\section{The Widom--Rowlinson mixture: one-component mapping and mean-field demixing}

\subsection{Model and conventions}

A classical mixture of two species, A and B, occupies a periodic box of volume $V$ in $d=2$ or $3$ dimensions at temperature $T$. Boltzmann's constant is $k$, and $\beta=1/(kT)$. For $d=2$ the particles are disks, volume means area, and pressure is an energy per unit area. In the Widom--Rowlinson model, particles of the same species do not interact, while unlike particles cannot come closer than a distance $\sigma$:
\begin{equation}
u_{AA}(r)=u_{BB}(r)=0,\qquad
u_{AB}(r)=\begin{cases}\infty, & r<\sigma,\\ 0, & r\ge\sigma.\end{cases}
\label{eq:wr-pot}
\end{equation}
Each particle thus forbids to the centres of the other species a ball of radius $\sigma$ around its own centre. We call this ball its exclusion region. Its volume is
\begin{equation}
v_0=\pi\sigma^2\quad(d=2),\qquad v_0=\frac{4\pi}{3}\sigma^3\quad(d=3).
\label{eq:wr-v0}
\end{equation}
The sides of the box are longer than $4\sigma$, so that an exclusion region does not overlap its own periodic images and two regions overlap through at most one image.

Species $i$ has number density $\rho_i$, chemical potential $\mu_i$, thermal wavelength $\Lambda_i$ and activity $z_i=e^{\beta\mu_i}/\Lambda_i^d$. The total density is $\rho=\rho_A+\rho_B$, and $x=\rho_A/\rho$ is the mole fraction of A. Let $\chi(r)=e^{-\beta u_{AB}(r)}$, which is $0$ for $r<\sigma$ and $1$ otherwise. With $N$ particles of A at positions $\mathbf r_i$ and $M$ particles of B at positions $\mathbf R_j$, the grand partition function is
\begin{equation}
\Xi(z_A,z_B)=\sum_{N,M=0}^{\infty}\frac{z_A^N z_B^M}{N!\,M!}
\int d\mathbf r^N\!\int d\mathbf R^M\prod_{j=1}^{M}\prod_{i=1}^{N}\chi(|\mathbf r_i-\mathbf R_j|).
\label{eq:wr-xi}
\end{equation}
Since $\chi$ does not contain the temperature, $\Xi$ at given activities is independent of $T$. We take as a premise that the thermodynamic limit $\beta p=\lim_{V\to\infty}V^{-1}\ln\Xi$ exists; it defines the pressure $p$.

\subsection{Integrating out species B}

Hold the A particles fixed. The integrand of Eq.~\eqref{eq:wr-xi} is a product of $M$ identical factors, one for each B particle. Such a factor is $1$ when $\mathbf R_j$ lies outside all the exclusion regions of the A particles and $0$ otherwise. Its integral is therefore the free volume,
\begin{equation}
\int d\mathbf R\prod_{i=1}^{N}\chi(|\mathbf r_i-\mathbf R|)=V-V_{\mathrm{ex}}(\mathbf r^N),
\label{eq:wr-free}
\end{equation}
where the excluded volume $V_{\mathrm{ex}}$ is the volume of the union of the $N$ exclusion regions. The $M$ integrations give the $M$th power of Eq.~\eqref{eq:wr-free}, and the sum over $M$ is an exponential series:
\begin{equation}
\sum_{M=0}^{\infty}\frac{z_B^M(V-V_{\mathrm{ex}})^M}{M!}=e^{z_BV}e^{-z_BV_{\mathrm{ex}}}.
\end{equation}
All terms are non-negative, so sums and integrals may be interchanged, and
\begin{equation}
\Xi=e^{z_BV}\sum_{N=0}^{\infty}\frac{z_A^N}{N!}\int d\mathbf r^N\,e^{-z_BV_{\mathrm{ex}}(\mathbf r^N)}.
\label{eq:wr-map}
\end{equation}
The prefactor is the grand partition function of an ideal gas of B. The remaining sum describes a one-component fluid in which a configuration carries the weight $\exp(-z_BV_{\mathrm{ex}})$. Applying $z_B\,\partial/\partial z_B$ to $\ln\Xi$ recovers the density of the eliminated species,
\begin{equation}
\rho_B=z_B\left(1-\frac{\langle V_{\mathrm{ex}}\rangle}{V}\right),
\label{eq:wr-rhob}
\end{equation}
which is its ideal-gas density multiplied by the mean free fraction of the box.

To write the weight as a Boltzmann factor, we define a potential energy that vanishes when no exclusion regions overlap, that is, when $V_{\mathrm{ex}}=Nv_0$:
\begin{equation}
U(\mathbf r^N)=\epsilon\left[\frac{V_{\mathrm{ex}}(\mathbf r^N)}{v_0}-N\right],\qquad
\theta\equiv\beta\epsilon=z_Bv_0.
\label{eq:wr-U}
\end{equation}
Then $z_BV_{\mathrm{ex}}=\beta U+N\theta$, and the factor $e^{-N\theta}$ can be absorbed in the activity. Equation~\eqref{eq:wr-map} becomes
\begin{equation}
\Xi=e^{z_BV}\,\tilde\Xi,\qquad
\tilde\Xi=\sum_{N=0}^{\infty}\frac{\tilde z^N}{N!}\int d\mathbf r^N e^{-\beta U}.
\end{equation}
The one-component fluid has density $\rho_A$, and its activity, pressure and reduced temperature are
\begin{equation}
\tilde z=z_Ae^{-\theta},\qquad
\beta\tilde p=\beta p-z_B,\qquad
T^*\equiv\frac{kT}{\epsilon}=\frac{1}{z_Bv_0}.
\label{eq:wr-dict}
\end{equation}
Raising the activity of B in the mixture thus lowers the reduced temperature of the one-component fluid.

The volume of a union follows from the inclusion--exclusion principle. If $O_{ij}$ is the volume common to regions $i$ and $j$, $O_{ijl}$ the volume common to three regions, and so on, then
\begin{equation}
U=-\frac{\epsilon}{v_0}\left[\sum_{i<j}O_{ij}-\sum_{i<j<l}O_{ijl}+\cdots\right].
\label{eq:wr-incl}
\end{equation}
The pair term is attractive, the three-body term is repulsive, and the signs continue to alternate. For two exclusion disks with centres a distance $r\le2\sigma$ apart, the common area consists of two circular segments, each cut off by a chord at distance $r/2$ from the centre:
\begin{equation}
O(r)=4\int_{r/2}^{\sigma}\sqrt{\sigma^2-w^2}\,dw
=2\sigma^2\arccos\frac{r}{2\sigma}-\frac r2\sqrt{4\sigma^2-r^2}.
\label{eq:wr-lens}
\end{equation}
The pair potential $u_2(r)=-\epsilon\,O(r)/v_0$ rises from $-\epsilon$ at $r=0$ to zero at $r=2\sigma$ and vanishes beyond.

For $N\ge1$ the union contains at least one whole region and is no larger than the sum of all of them, so $v_0\le V_{\mathrm{ex}}\le Nv_0$ and
\begin{equation}
-(N-1)\epsilon\le U\le0.
\end{equation}
The energy per particle is therefore bounded below although the fluid has no hard core. In particular $e^{-\beta U}\le e^{N\theta}$, so the series for $\tilde\Xi$ converges and $\tilde\Xi\le e^{z_AV}$.

\subsection{Exchange symmetry and the line of equal activities}

Relabelling the species in Eq.~\eqref{eq:wr-xi} shows that $\Xi(z_A,z_B)=\Xi(z_B,z_A)$. Write $z_A=\bar z e^{h}$ and $z_B=\bar z e^{-h}$. At fixed $\bar z$, $\ln\Xi$ is an even function of $h$, with
\begin{equation}
\frac{\partial\ln\Xi}{\partial h}=\langle N-M\rangle,\qquad
\frac{\partial^2\ln\Xi}{\partial h^2}=\langle(N-M)^2\rangle-\langle N-M\rangle^2\ge0.
\end{equation}
Evenness and convexity survive the thermodynamic limit. Hence $\beta p$ has one-sided derivatives at $h=0$, equal to $+D$ from the right and $-D$ from the left, with $D\ge0$. These are the limits of $\rho_A-\rho_B$ as $h\to0^{\pm}$.

We say that the mixture demixes when $D>0$. The two limiting states are then mirror images, with $(\rho_A,\rho_B)=(\rho_+,\rho_-)$ and $(\rho_-,\rho_+)$, where $\rho_+-\rho_-=D$. They have the same activities and the same pressure, so they coexist. By Eq.~\eqref{eq:wr-dict} they also share $T^*$, $\tilde z$ and $\tilde p$, while their densities of A differ. In the one-component description they are a liquid of density $\rho_+$ and a vapour of density $\rho_-$. This liquid--vapour coexistence lies on the line
\begin{equation}
z_A=z_B,\qquad\text{equivalently}\qquad \tilde z\,v_0=\theta e^{-\theta}.
\label{eq:wr-line}
\end{equation}
Two questions remain: on which part of this line $D$ is positive, and whether phases can coexist away from it. We answer both within a mean-field approximation.

\subsection{Mean-field free energy}

At fixed $N$ and $M$, Eq.~\eqref{eq:wr-free} gives the canonical partition function as
\begin{equation}
Q=\frac{V^{N+M}}{N!\,M!\,\Lambda_A^{dN}\Lambda_B^{dM}}\,W,\qquad
W=\left\langle\left(1-\frac{V_{\mathrm{ex}}}{V}\right)^{M}\right\rangle_0,
\end{equation}
where $\langle\cdots\rangle_0$ is an average over independent, uniformly distributed positions of the A particles. The first factor is the partition function of an ideal mixture, so the excess free energy per volume is $\beta f_{\mathrm{ex}}=-\lim V^{-1}\ln W$.

A given point lies outside the exclusion region of one randomly placed A particle with probability $1-v_0/V$. The $N$ positions are independent, so the point lies outside all $N$ regions with probability $(1-v_0/V)^N$. Averaging this probability over the box gives the mean free fraction,
\begin{equation}
\left\langle1-\frac{V_{\mathrm{ex}}}{V}\right\rangle_0=\left(1-\frac{v_0}{V}\right)^N\longrightarrow e^{-\rho_Av_0}.
\label{eq:wr-meanfree}
\end{equation}
The mean-field premise is that, in a uniform phase, the free fraction in $W$ may be replaced by this mean. Then $W$ becomes $(1-v_0/V)^{NM}$, and with $N=\rho_AV$ and $M=\rho_BV$,
\begin{equation}
\beta f_{\mathrm{ex}}=-\lim_{V\to\infty}\rho_A\rho_BV\ln\left(1-\frac{v_0}{V}\right)=v_0\rho_A\rho_B.
\label{eq:wr-fex}
\end{equation}
The $M$th power is a convex function on $[0,1]$, so Jensen's inequality gives $W\ge(1-v_0/V)^{NM}$. Equation~\eqref{eq:wr-fex} is therefore an upper bound on the excess free energy of the model defined by Eq.~\eqref{eq:wr-pot}.

Adding the ideal part, evaluated with Stirling's formula, gives the mean-field free energy per volume,
\begin{equation}
\beta f=\sum_{i=A,B}\rho_i\left[\ln(\rho_i\Lambda_i^d)-1\right]+v_0\rho_A\rho_B.
\end{equation}
We introduce the dimensionless quantities
\begin{equation}
a=\rho_Av_0,\quad b=\rho_Bv_0,\quad n=a+b=\rho v_0,\quad \zeta_i=z_iv_0,\quad P=\beta pv_0.
\end{equation}
The reduced grand potential per volume, $\omega=\beta v_0(f-\mu_A\rho_A-\mu_B\rho_B)$, is then
\begin{equation}
\omega(a,b)=a\left(\ln\frac{a}{\zeta_A}-1\right)+b\left(\ln\frac{b}{\zeta_B}-1\right)+ab.
\label{eq:wr-omega}
\end{equation}
The dimension has been absorbed in $v_0$, so what follows holds for disks and spheres alike.

At given activities the equilibrium phases are the global minima of $\omega$, and $P$ is minus the minimum value. Coexisting phases are taken to be macroscopic, so that their interfaces do not contribute to the free energy per volume. A global minimum exists at positive $a$ and $b$, because $\omega$ grows without bound when either density does, and its derivative with respect to either density tends to $-\infty$ as that density tends to zero. Setting both derivatives to zero gives
\begin{equation}
\zeta_A=a\,e^{b},\qquad\zeta_B=b\,e^{a}.
\label{eq:wr-act}
\end{equation}
Inserting $\ln(a/\zeta_A)=-b$ and $\ln(b/\zeta_B)=-a$ in Eq.~\eqref{eq:wr-omega} gives the equation of state,
\begin{equation}
P=a+b+ab.
\label{eq:wr-P}
\end{equation}
The matrix of second derivatives of $\omega$ and its determinant are
\begin{equation}
H=\begin{pmatrix}1/a&1\\1&1/b\end{pmatrix},\qquad\det H=\frac{1}{ab}-1.
\label{eq:wr-hess}
\end{equation}
The trace is positive, so a stationary point is a local minimum for $ab<1$ and a saddle for $ab>1$. The boundary of local stability, the spinodal, is $ab=1$, or $n^2x(1-x)=1$.

\subsection{Coexisting phases are mirror images}

Let two distinct phases $(a_1,b_1)$ and $(a_2,b_2)$ coexist, with no symmetry assumed between them. By Eq.~\eqref{eq:wr-act}, equality of the activities requires
\begin{equation}
a_1e^{b_1}=a_2e^{b_2},\qquad b_1e^{a_1}=b_2e^{a_2}.
\label{eq:wr-equal}
\end{equation}
If $a_1=a_2$, the first equation gives $b_1=b_2$ and the phases are identical. We may therefore label them so that $a_1>a_2$, and define $s=a_1-a_2$ and $t=b_2-b_1$. Equations~\eqref{eq:wr-equal} read $a_1/a_2=e^t$ and $b_2/b_1=e^s$, so $t$ is positive as well as $s$. The difference and the ratio of two numbers determine both:
\begin{equation}
a_1=\frac{s\,e^t}{e^t-1},\quad a_2=\frac{s}{e^t-1},\quad
b_1=\frac{t}{e^s-1},\quad b_2=\frac{t\,e^s}{e^s-1}.
\label{eq:wr-four}
\end{equation}
It follows that $a_1+a_2=s\coth(t/2)$ and $b_1+b_2=t\coth(s/2)$.

The remaining condition is equality of the pressures. We use Eq.~\eqref{eq:wr-P} and the identity
\begin{equation}
a_1b_1-a_2b_2=\tfrac12(a_1-a_2)(b_1+b_2)+\tfrac12(a_1+a_2)(b_1-b_2)
\end{equation}
to obtain
\begin{equation}
P_1-P_2=s-t+\frac{st}{2}\left(\coth\frac s2-\coth\frac t2\right)
=\frac{st}{2}\left[L\!\left(\frac s2\right)-L\!\left(\frac t2\right)\right],
\label{eq:wr-dP}
\end{equation}
where $L(y)=\coth y-1/y$ is the Langevin function. Its derivative $1/y^2-1/\sinh^2y$ is positive for $y>0$, because $\sinh y>y$. Thus $L$ is strictly increasing, and $P_1=P_2$ forces $s=t$. Equations~\eqref{eq:wr-four} then reduce to $a_1=b_2=a_+$ and $a_2=b_1=a_-$, with
\begin{equation}
a_+=\frac{s}{1-e^{-s}},\qquad a_-=\frac{s}{e^s-1}.
\label{eq:wr-apm}
\end{equation}
The coexisting phases are mirror images. Evaluating $\zeta_A$ in phase 1 and $\zeta_B$ in phase 2 gives the same value $a_+e^{a_-}$. In mean-field theory, therefore, every coexistence lies on the line $z_A=z_B$.

Both phases have the same total density $n=a_++a_-$. In the A-rich phase $x/(1-x)=a_+/a_-=e^s$ and $n(2x-1)=a_+-a_-=s$. Eliminating $s$ yields the coexistence equation,
\begin{equation}
\ln\frac{x}{1-x}=\rho v_0\,(2x-1).
\label{eq:wr-coex}
\end{equation}
Both sides change sign under $x\to1-x$, so the B-rich phase obeys the same equation. Conversely, any root $x>1/2$ has $a-b=s$ and $a/b=e^s$ with $s=n(2x-1)>0$, and hence belongs to the family \eqref{eq:wr-apm}. The coexistence curve has the parametric form
\begin{equation}
n=s\coth\frac s2=2+s\,L\!\left(\frac s2\right),\qquad
2x-1=\pm\tanh\frac s2,\qquad s>0.
\label{eq:wr-param}
\end{equation}

\subsection{Critical point and stability}

The function $L(y)=y/3+O(y^3)$ increases from zero, so $n$ in Eq.~\eqref{eq:wr-param} increases from $2$ to infinity as $s$ does from zero. For $n\le2$, Eq.~\eqref{eq:wr-coex} therefore has the single root $x=1/2$. For $n>2$ it has in addition one pair of roots, $x$ and $1-x$. The pair merges at $s\to0$, which is the critical point:
\begin{equation}
\rho_cv_0=2,\qquad x_c=\frac12,\qquad z_cv_0=e,\qquad\beta p_cv_0=3.
\label{eq:wr-crit}
\end{equation}
The last two values follow from Eqs.~\eqref{eq:wr-act} and \eqref{eq:wr-P} at $a=b=1$. For disks $\rho_c=2/(\pi\sigma^2)$, and for spheres $\rho_c=3/(2\pi\sigma^3)$. Expanding Eq.~\eqref{eq:wr-param} gives $n=2+s^2/6+O(s^4)$ and $|2x-1|=s/2+O(s^3)$, so to leading order
\begin{equation}
|2x-1|\simeq\sqrt{3\left(\frac{\rho}{\rho_c}-1\right)}.
\end{equation}

It remains to show that the mirror pair is the global minimum of $\omega$. From Eq.~\eqref{eq:wr-apm},
\begin{equation}
a_+a_-=\left[\frac{s}{2\sinh(s/2)}\right]^2<1,
\label{eq:wr-prod}
\end{equation}
so both phases are locally stable. Their common activity $\zeta=a_+e^{a_-}=a_-e^{a_+}$ satisfies $2\ln\zeta=\ln(a_+a_-)+n$, that is,
\begin{equation}
\ln\zeta=\ln\frac{s}{2\sinh(s/2)}+\frac s2\coth\frac s2,\qquad
\frac{d\ln\zeta}{ds}=\frac{1-a_+a_-}{s}>0.
\label{eq:wr-zeta}
\end{equation}
Thus $\zeta$ increases from $e$ at $s\to0$, and it grows without bound because $\zeta>a_+>s$.

Now fix $\zeta_A=\zeta_B=\zeta$ and list the stationary points of $\omega$. There is one symmetric point, since $a=b$ requires $ae^a=\zeta$ and $ae^a$ is increasing. An asymmetric point satisfies $\ln(a/b)=a-b$, which is Eq.~\eqref{eq:wr-coex}; by Eq.~\eqref{eq:wr-zeta} there is one mirror pair of such points for $\zeta>e$ and none for $\zeta\le e$. For $\zeta\le e$ the symmetric point is consequently the global minimum. For $\zeta>e$ it has $a=b>1$ and is a saddle, so the global minimum is attained on the mirror pair. The mean-field mixture demixes on the half-line $z_A=z_B>e/v_0$, with $D=s/v_0$.

Consider a closed sample with total density $n>2$, and let $x>1/2$ be the root of Eq.~\eqref{eq:wr-coex}. If the overall mole fraction $x_0$ lies between $1-x$ and $x$, the sample can be divided between the two phases, each at the same total density $n$. Conservation of A fixes the fraction $\lambda$ of the volume taken by the A-rich phase:
\begin{equation}
\lambda x+(1-\lambda)(1-x)=x_0,\qquad\lambda=\frac{x_0+x-1}{2x-1}.
\label{eq:wr-lever}
\end{equation}
The volume average of $\omega$ differs from that of $\beta v_0f$ by terms fixed by the particle numbers. Since both phases minimise $\omega$, this division minimises the free energy. At equal activities Eq.~\eqref{eq:wr-omega} can be written $\omega=n[\ln(n/\zeta)-1]+n\,g(x)$, with
\begin{equation}
g(x)=x\ln x+(1-x)\ln(1-x)+n\,x(1-x).
\label{eq:wr-g}
\end{equation}
Because $g(x)=g(1-x)$, separation lowers the free energy per particle by $kT\,[g(x_0)-g(x)]$ relative to the uniform state.

\subsection{The mean-field liquid--vapour transition}

In the one-component description $\theta=\zeta_B$ is held fixed, and the second of Eqs.~\eqref{eq:wr-act} gives $b=\theta e^{-a}$. This is Eq.~\eqref{eq:wr-rhob} with the free fraction $e^{-a}$ of Eq.~\eqref{eq:wr-meanfree}. Substituting it in Eq.~\eqref{eq:wr-P} and in the first of Eqs.~\eqref{eq:wr-act}, and using Eq.~\eqref{eq:wr-dict}, we find the reduced pressure $\tilde P=\beta\tilde pv_0=P-\theta$ and the activity:
\begin{equation}
\tilde P=a+\theta\left[(1+a)e^{-a}-1\right],\qquad
\tilde zv_0=a\exp\left[\theta\left(e^{-a}-1\right)\right].
\label{eq:wr-eos}
\end{equation}
Differentiation at fixed $\theta$ gives
\begin{equation}
\frac{\partial\tilde P}{\partial a}=1-\theta ae^{-a}=a\,\frac{\partial\ln\tilde z}{\partial a}.
\label{eq:wr-slope}
\end{equation}
The slope of an isotherm equals $1-ab$, so it vanishes on the spinodal of the mixture. The function $ae^{-a}$ has its maximum $1/e$ at $a=1$. Isotherms are therefore monotonic for $\theta\le e$ and have an interval of negative slope for $\theta>e$. The liquid--vapour critical point is
\begin{equation}
\rho_{A,c}\,v_0=1,\qquad T_c^*=\frac1e,\qquad\frac{\beta\tilde p_c}{\rho_{A,c}}=3-e,
\label{eq:wr-lvcrit}
\end{equation}
which is the image of Eq.~\eqref{eq:wr-crit}.

Below $T_c^*$ the liquid and vapour have the reduced densities $a_+$ and $a_-$ of Eq.~\eqref{eq:wr-apm}, at the temperature $T^*=1/\zeta(s)$ given by Eq.~\eqref{eq:wr-zeta}. Their common pressure is $\tilde P_0=n+a_+a_--\theta$. An integration by parts, whose boundary term vanishes because $\tilde P=\tilde P_0$ at both ends, together with Eq.~\eqref{eq:wr-slope} gives
\begin{equation}
\int_{a_-}^{a_+}\frac{\tilde P(a)-\tilde P_0}{a^2}\,da
=\int_{a_-}^{a_+}\frac1a\frac{\partial\tilde P}{\partial a}\,da
=\ln\frac{\tilde z(a_+)}{\tilde z(a_-)}=0.
\label{eq:wr-maxwell}
\end{equation}
The densities obtained from the exchange symmetry thus satisfy Maxwell's equal-area rule in the volume per particle, $v_0/a$. Near the critical point Eq.~\eqref{eq:wr-zeta} gives $\ln\zeta=1+s^2/24+O(s^4)$, so to leading order
\begin{equation}
(\rho_+-\rho_-)\,v_0\simeq\sqrt{24\left(1-\frac{T^*}{T_c^*}\right)}.
\end{equation}

\subsection{Symmetric non-additive hard particles}

Now give like particles a hard core too. Let $\sigma_{11}$ be the contact distance of a like pair, the same for A and B, and $\sigma_{12}$ that of an unlike pair. The mixture is called additive when $\sigma_{12}=\sigma_{11}$ and non-additive otherwise. The premise of this subsection is that the virial expansion of the free energy is truncated at second order in the densities:
\begin{equation}
\beta f_{\mathrm{ex}}=B_{11}\left(\rho_A^2+\rho_B^2\right)+2B_{12}\rho_A\rho_B,\qquad
B_{ij}=\frac12\int d\mathbf r\left(1-e^{-\beta u_{ij}(r)}\right).
\label{eq:wr-virial}
\end{equation}
For hard particles the integrand is $1$ inside the contact distance and $0$ outside, so $B_{ij}=\pi\sigma_{ij}^2/2$ for disks and $B_{ij}=2\pi\sigma_{ij}^3/3$ for spheres. The Widom--Rowlinson model has $B_{11}=0$ and $B_{12}=v_0/2$, for which Eq.~\eqref{eq:wr-virial} coincides with Eq.~\eqref{eq:wr-fex}.

Differentiating the free energy, ideal part included, gives
\begin{equation}
\ln\frac{z_A}{\rho_A}=2B_{11}\rho_A+2B_{12}\rho_B,\qquad
\ln\frac{z_B}{\rho_B}=2B_{11}\rho_B+2B_{12}\rho_A,
\end{equation}
and $p=\mu_A\rho_A+\mu_B\rho_B-f$ gives $\beta p=\rho+\beta f_{\mathrm{ex}}$. We look for coexistence between mirror-image phases. Their pressures are equal by symmetry, and $z_A$ in one phase equals $z_B$ in the other. The conditions of coexistence therefore reduce to $z_A=z_B$ within one phase. Subtracting the two equations above turns this into
\begin{equation}
\ln\frac{x}{1-x}=2(B_{12}-B_{11})\,\rho\,(2x-1).
\end{equation}
If $B_{12}\le B_{11}$, the right-hand side is zero or has the sign opposite to the left, and there is no root other than $x=1/2$. If $B_{12}>B_{11}$, the equation is Eq.~\eqref{eq:wr-coex} with $v_0$ replaced by $2(B_{12}-B_{11})$, and a mirror pair exists above the density given by
\begin{equation}
\rho_c\,(B_{12}-B_{11})=1.
\label{eq:wr-general}
\end{equation}

The equimolar state loses its stability at this same density. At $x=1/2$ the matrix of second derivatives of $\beta f$ with respect to $\rho_A$ and $\rho_B$ has diagonal elements $2/\rho+2B_{11}$ and off-diagonal elements $2B_{12}$. The eigenvector $(1,1)$, a change of total density, has the positive eigenvalue $2/\rho+2(B_{11}+B_{12})$. The eigenvector $(1,-1)$, a change of composition, has the eigenvalue $2/\rho-2(B_{12}-B_{11})$, which changes sign at $\rho_c$. Within the truncation \eqref{eq:wr-virial}, demixing into mirror phases thus requires $\sigma_{12}>\sigma_{11}$, and for disks
\begin{equation}
\rho_c=\frac{2}{\pi\left(\sigma_{12}^2-\sigma_{11}^2\right)}.
\end{equation}
Setting $\sigma_{11}=0$ and $\sigma_{12}=\sigma$ returns $\rho_cv_0=2$.

\subsection{Numerical illustration: Widom--Rowlinson disks}

Take a model mixture of disks with an assumed exclusion distance $\sigma=0.5$~nm, at $T=300$~K, total density $\rho=4$~nm$^{-2}$ and overall mole fraction $x_0=0.4$. The values that follow are those of this model under the mean-field premise \eqref{eq:wr-fex}.

The exclusion area is $v_0=\pi\sigma^2=0.785$~nm$^2$, and the critical density is $\rho_c=2/v_0=2.55$~nm$^{-2}$. The sample has $n=3.14$, above the critical value $2$. In the uniform state $ab=n^2x_0(1-x_0)=2.37$ exceeds $1$, so that state is unstable by Eq.~\eqref{eq:wr-hess}.

The mean-field coexistence curve, Eq.~\eqref{eq:wr-coex}, lies below the spinodal $n^2x(1-x)=1$ in the plane of mole fraction and reduced density, and touches it only at the critical point $x=1/2$, $n=2$. The straight lines mark the sample, $n=3.14$ and $x_0=0.4$, and cross above the spinodal, in the unstable region. The horizontal line meets the coexistence curve at the compositions of the two mirror-image phases into which the sample separates.

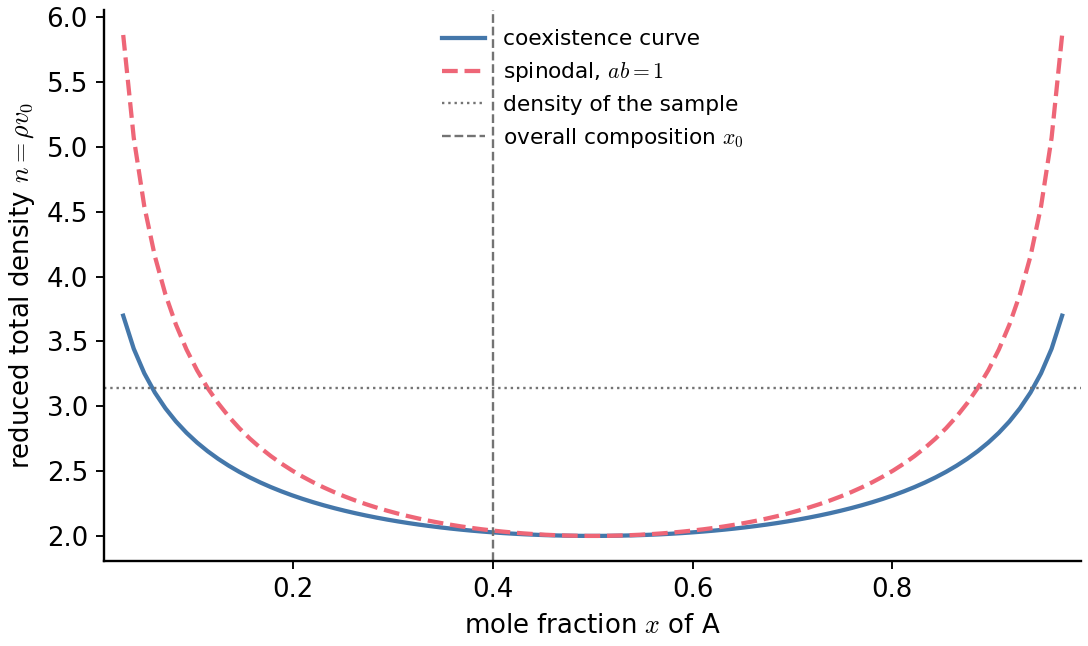

Solving $s\coth(s/2)=n$ gives $s=2.77$. The two phases then have the mole fractions $x=0.941$ and $1-x=0.059$, and in each of them the majority and minority densities are
\begin{equation}
\rho_+=3.76\ \mathrm{nm}^{-2},\qquad
\rho_-=0.235\ \mathrm{nm}^{-2}.
\end{equation}
By Eq.~\eqref{eq:wr-lever} the A-rich phase covers a fraction $\lambda=0.387$ of the area, and by Eq.~\eqref{eq:wr-g} the separation lowers the free energy by $0.131\,kT$ per particle. The common activity is $z_Av_0=z_Bv_0=3.557$. The reduced pressure is $P=3.688$, which corresponds to $p=121$~meV\,nm$^{-2}$.

With species B integrated out, the same state is a one-component fluid with $\theta=3.557$, or $\epsilon=\theta kT=92.0$~meV. By Eq.~\eqref{eq:wr-lens}, two of its particles a distance $\sigma$ apart have the pair energy $u_2(\sigma)=-36.0$~meV. Its reduced temperature is $T^*=0.281$, or $0.764$ of the critical value. A liquid of density $\rho_+$, whose exclusion disks cover a fraction $1-e^{-a_+}=0.948$ of its area, coexists with a vapour of density $\rho_-$, whose exclusion disks cover a fraction $1-e^{-a_-}=0.169$. At both densities Eq.~\eqref{eq:wr-eos} gives the pressure $\tilde P_0=P-\theta=0.131$, that is, $\tilde p=4.32$~meV\,nm$^{-2}$, and the activity $\tilde zv_0=0.101$, which is the value $\theta e^{-\theta}$ of the line \eqref{eq:wr-line}.